# Appendix A. Counting the exchange splitting twice in the electron–magnon self-energy

The attempt in Section A.2 is **wrong**. It adds the full ladder self-energy to bands that already contain the static exchange splitting, and so loses three quarters of the minority spectral weight at the Fermi-level threshold of a half-metal. Section A.1 is common to the attempt and its repair.

## A.1 Model and ladder

Take the Hubbard model on $N$ sites in three dimensions,

$$H=\sum_{\mathbf k\sigma}t_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad U>0 .$$

The ground state $|F\rangle$, of energy $E_0$, is taken to hold $N_e=nN$ electrons ($n<1$), all with spin up, filling the band to $E_F$. Energies are measured from the majority band bottom, and $t_{\mathbf k}=E_F(k/k_F)^2$ for all wave vectors that enter. The Hartree–Fock bands are

$$\varepsilon_\uparrow(\mathbf k)=t_{\mathbf k},\qquad \varepsilon_\downarrow(\mathbf k)=t_{\mathbf k}+\Delta,\qquad \Delta=Un>E_F . \tag{A1}$$

The minority band is empty, and "minority gap" means $E<\Delta$. In exchange notation $2S=n$ and $I=U$, so $\Delta=2IS$. Spectra are evaluated at zero temperature and to first order in the magnon part of the self-energy.

Repeated scattering of a minority electron and a majority hole with total energy $\Omega$ sums to

$$\mathcal T(\mathbf q,\Omega)=\frac{U}{1-U\chi_0},\qquad \chi_0=\frac1N\sum_{\mathbf p}\frac{f_{\mathbf p}}{\Delta+d_{\mathbf p}-\Omega}, \tag{A2}$$

where $d_{\mathbf p}=t_{\mathbf p+\mathbf q}-t_{\mathbf p}$ and $f_{\mathbf p}$ is the majority Fermi function. At $q=0$ this is $\mathcal T=U-U^2n/\Omega$, which has a gapless magnon pole.

Put $x=q/k_F$. To order $x^2$, the averages over the Fermi sphere are $\langle d\rangle=E_Fx^2$ and $\langle d^2\rangle=\tfrac45E_F^2x^2$. Expanding the pole condition $U\chi_0=1$ gives $\omega_{\mathbf q}=\langle d\rangle-\langle d^2\rangle/\Delta$, or

$$\omega_{\mathbf q}=Dq^2=Wx^2,\qquad W=Dk_F^2=E_F\left(1-\frac{4E_F}{5\Delta}\right). \tag{A3}$$

We adopt the magnon-pole approximation, which uses this dispersion, keeps the residue at its $q=0$ value and omits the Stoner continuum:

$$\mathcal T(\mathbf q,\Omega)= U+\frac{U^2n}{\omega_{\mathbf q}-\Omega}. \tag{A4}$$

## A.2 The wrong attempt

Close the ladder with a majority line. With inverse temperature $\beta$, bosonic Matsubara energies $\Omega_m$, and $z$ equal to the chemical potential plus $i$ times a fermionic Matsubara energy,

$$\Sigma(\mathbf k,z)=\frac1{\beta N}\sum_{\mathbf q,m}\frac{\mathcal T(\mathbf q,i\Omega_m)}{z-i\Omega_m-t_{\mathbf k-\mathbf q}} .$$

The constant in (A4) closes the line at equal times and gives $Un=\Delta$. The pole requires the sum

$$\frac1\beta\sum_m\frac1{(z-i\Omega_m-t_{\mathbf p})(\omega_{\mathbf q}-i\Omega_m)}=\frac{1-f_{\mathbf p}+N_{\mathbf q}}{z-t_{\mathbf p}-\omega_{\mathbf q}},$$

where $N_{\mathbf q}$ is the Bose function of the magnon. After continuation to $z=E+i0$,

$$\Sigma=\Delta+\Sigma_{\rm mag},\qquad \Sigma_{\rm mag}=\frac{U^2n}{N}\sum_{\mathbf q}\frac{1-f_{\mathbf k-\mathbf q}+N_{\mathbf q}}{E+i0-t_{\mathbf k-\mathbf q}-\omega_{\mathbf q}} . \tag{A5}$$

Now insert this self-energy into the Dyson equation for the minority band of (A1):

$$G_\downarrow^{-1}=E-\varepsilon_\downarrow(\mathbf k)-\Sigma=E-t_{\mathbf k}-2\Delta-\Sigma_{\rm mag}.\qquad\textbf{(wrong)} \tag{A6}$$

To first order, $G_\downarrow=g+g^2\Sigma_{\rm mag}$ with $g=(E-t_{\mathbf k}-2\Delta)^{-1}$, which is real in the gap. In $|F\rangle$ we have $N_{\mathbf q}=0$. With $\mathbf p=\mathbf k-\mathbf q$, the density of states per site, $\rho_\downarrow=-(\pi N)^{-1}\sum_{\mathbf k}\operatorname{Im}G_\downarrow$, is

$$\rho_\downarrow(E)=\frac{U^2n}{N^2}\sum_{\mathbf p,\mathbf q}\frac{(1-f_{\mathbf p})\,\delta(E-t_{\mathbf p}-\omega_{\mathbf q})}{(E-t_{\mathbf p+\mathbf q}-2\Delta)^2}.\qquad\textbf{(wrong)} \tag{A7}$$

The numerator requires $t_{\mathbf p}>E_F$, hence $x<x_m=\sqrt{(E-E_F)/W}$. As $E$ approaches $E_F$ from above, $q\to0$ and the denominator tends to $4\Delta^2$. The average over $\mathbf p$ gives the majority density of states at the Fermi level, $\rho_F=3n/(2E_F)$. The allowed magnons fill a fraction $nx_m^3$ of the zone, because a sphere of radius $k_F$ fills the fraction $n$. Therefore

$$\rho_\downarrow(E)\simeq\frac{\rho_F}{4}\left(\frac{E-E_F}{W}\right)^{3/2}.\qquad\textbf{(wrong)} \tag{A8}$$

## A.3 The symptom

The attempt violates spin-rotation symmetry. For $k>k_F$, the state $c^\dagger_{\mathbf k\uparrow}|F\rangle$ is an eigenstate with energy $E_0+t_{\mathbf k}$ and maximal spin $(N_e+1)/2$. The lowering operator $S^-=\sum_{\mathbf p}c^\dagger_{\mathbf p\downarrow}c_{\mathbf p\uparrow}$ commutes with $H$, so

$$|\Phi\rangle=\frac{S^-c^\dagger_{\mathbf k\uparrow}|F\rangle}{\sqrt{N_e+1}}$$

is a normalised eigenstate of the same energy. It describes a majority electron together with a $q=0$ magnon. Since $[c_{\mathbf k\downarrow},S^-]=c_{\mathbf k\uparrow}$, its weight in the minority spectrum is

$$\left|\langle F|c_{\mathbf k\downarrow}|\Phi\rangle\right|^2=\frac1{N_e+1}. \tag{A9}$$

In the attempt this state is the $q=0$ term of $g^2\Sigma_{\rm mag}$, whose pole at $E=t_{\mathbf k}$ has the weight

$$\frac{U^2n}{N(2\Delta)^2}=\frac1{4N_e}.$$

For large $N_e$ this is a quarter of (A9), whatever the value of $U$.

The first moment of the minority spectrum shows where the defect lies. An added minority electron meets the uniform majority density $n$, so

$$\langle F|c_{\mathbf k\downarrow}(H-E_0)c^\dagger_{\mathbf k\downarrow}|F\rangle=t_{\mathbf k}+Un . \tag{A10}$$

This moment is the coefficient of $E^{-2}$ in $G_\downarrow$ at large $E$. Because $\Sigma_{\rm mag}$ falls off as $1/E$, (A6) gives $t_{\mathbf k}+2Un$. The surplus is a static energy equal to $\Delta$.

## A.4 The faulty line

The fault is in (A6). The self-energy (A5) is measured from the bare band $t_{\mathbf k}$. Its constant part, the single rung of the ladder, is the Hartree energy $Un$, which (A1) has already put into $\varepsilon_\downarrow$.

Choosing the split bands as the starting point adds $\Delta\sum_i n_{i\downarrow}$ to the unperturbed Hamiltonian. The same term must be subtracted from the interaction, and this counterterm cancels the single rung.

The propagators inside the ladder keep their splitting. Replacing $\Delta$ by $\lambda\Delta$ in (A2) moves the $q=0$ pole to $\Omega=(\lambda-1)\Delta$, so a gapless magnon requires $\lambda=1$.

## A.5 The mended derivation

Relative to the split bands, the self-energy is built from $\mathcal T-U$. With $U^2n=2SI^2$,

$$G_\downarrow^{-1}=E-\varepsilon_\downarrow(\mathbf k)-\Sigma_\downarrow,$$

$$\boxed{\;\Sigma_\downarrow(\mathbf k,E)=\Sigma_{\rm mag}=\frac{2SI^2}{N}\sum_{\mathbf q}\frac{1-f_{\mathbf k-\mathbf q}+N_{\mathbf q}}{E+i0-\varepsilon_\uparrow(\mathbf k-\mathbf q)-\omega_{\mathbf q}}\;} \tag{A11}$$

The first moment now equals (A10). The $q=0$ weight is $U^2n/(N\Delta^2)=1/N_e$, which agrees with (A9) for large $N_e$.

To treat both versions together, write $\lambda\Delta$ for $2\Delta$ in (A7): $\lambda=1$ is the mended result and $\lambda=2$ the attempt. The delta function sets $t_{\mathbf p}=E-Wx^2$. If $\theta$ is the angle between $\mathbf p$ and $\mathbf q$, the denominator becomes $(a+b\cos\theta)^2$, with

$$a=\lambda\Delta+(E_F-W)x^2,\qquad b=2x\sqrt{E_F(E-Wx^2)} .$$

In the gap $t_{\mathbf p+\mathbf q}+\lambda\Delta-E$ is positive at every angle, so $a>b$, and the angular average of $(a+b\cos\theta)^{-2}$ is $1/(a^2-b^2)$. The majority density of states is $\rho_F\sqrt{t_{\mathbf p}/E_F}$ and the magnon measure is $3nx^2dx$. For $E_F<E<\Delta$ this gives

$$\frac{\rho_\downarrow^{(\lambda)}(E)}{\rho_F}=3\Delta^2\int_0^{x_m}\frac{x^2\sqrt{(E-Wx^2)/E_F}}{a^2-b^2}\,dx . \tag{A12}$$

Near threshold the right side tends to $x_m^3/\lambda^2$. The mended law is therefore

$$\boxed{\;\rho_\downarrow(E)\simeq\rho_F\left(\frac{E-E_F}{Dk_F^2}\right)^{3/2}\;} \tag{A13}$$

just above $E_F$, with no minority weight below $E_F$. These are non-quasiparticle states: they come from the branch cut of $\Sigma_\downarrow$, at energies where the minority band has no pole. Equations (A8) and (A13) share both threshold and exponent, so neither feature can reveal the slip.

## A.6 Size of the error

Let the model stand for the part of the NiMnSb minority gap above the Fermi level, with the assumed parameters $E_F$ = 0.7 eV and $\Delta$ = 1.2 eV. The numbers that follow belong to the model, not to the compound.

Equation (A3) gives $W$ = 0.373 eV. The static minority band edge lies $\Delta-E_F$ = 0.50 eV above the Fermi level, whereas the attempt puts it at $2\Delta-E_F$ = 1.7 eV. The table lists $\rho_\downarrow$ as a percentage of $\rho_F$.

| $E-E_F$ (meV) | Threshold law (A13) | Mended, (A12) with $\lambda=1$ | Wrong, (A12) with $\lambda=2$ | Mended / wrong |
|---|---|---|---|---|
| 2 | 0.0392 | 0.0393 | 0.00981 | 4.01 |
| 10 | 0.438 | 0.446 | 0.110 | 4.05 |
| 50 | 4.90 | 5.33 | 1.25 | 4.27 |

The ratio tends to 4 at threshold for any parameters of the model, and it grows across the three tabulated energies. At 50 meV above the Fermi level, the double counting removes 76.6 % of the non-quasiparticle density of states.

The energy $E-E_F$ is varied in the figure, which shows both versions of (A12) and their threshold laws on logarithmic axes, with $E_F$ = 0.7 eV and $\Delta$ = 1.2 eV held fixed. Near threshold the two versions are parallel lines of slope 3/2, a factor of 4 apart, so the slip shows only in the amplitude. At higher energies the mended result rises above (A13) while the wrong one stays close to (A8), and their ratio grows.

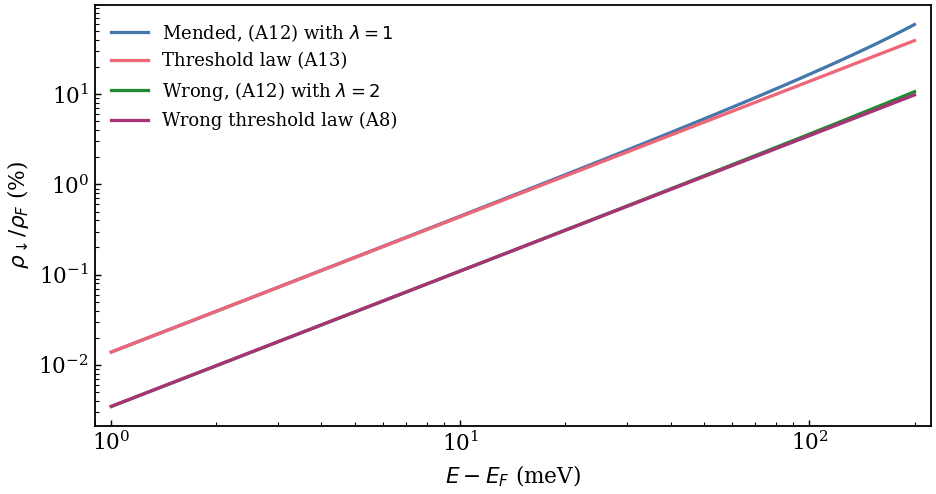

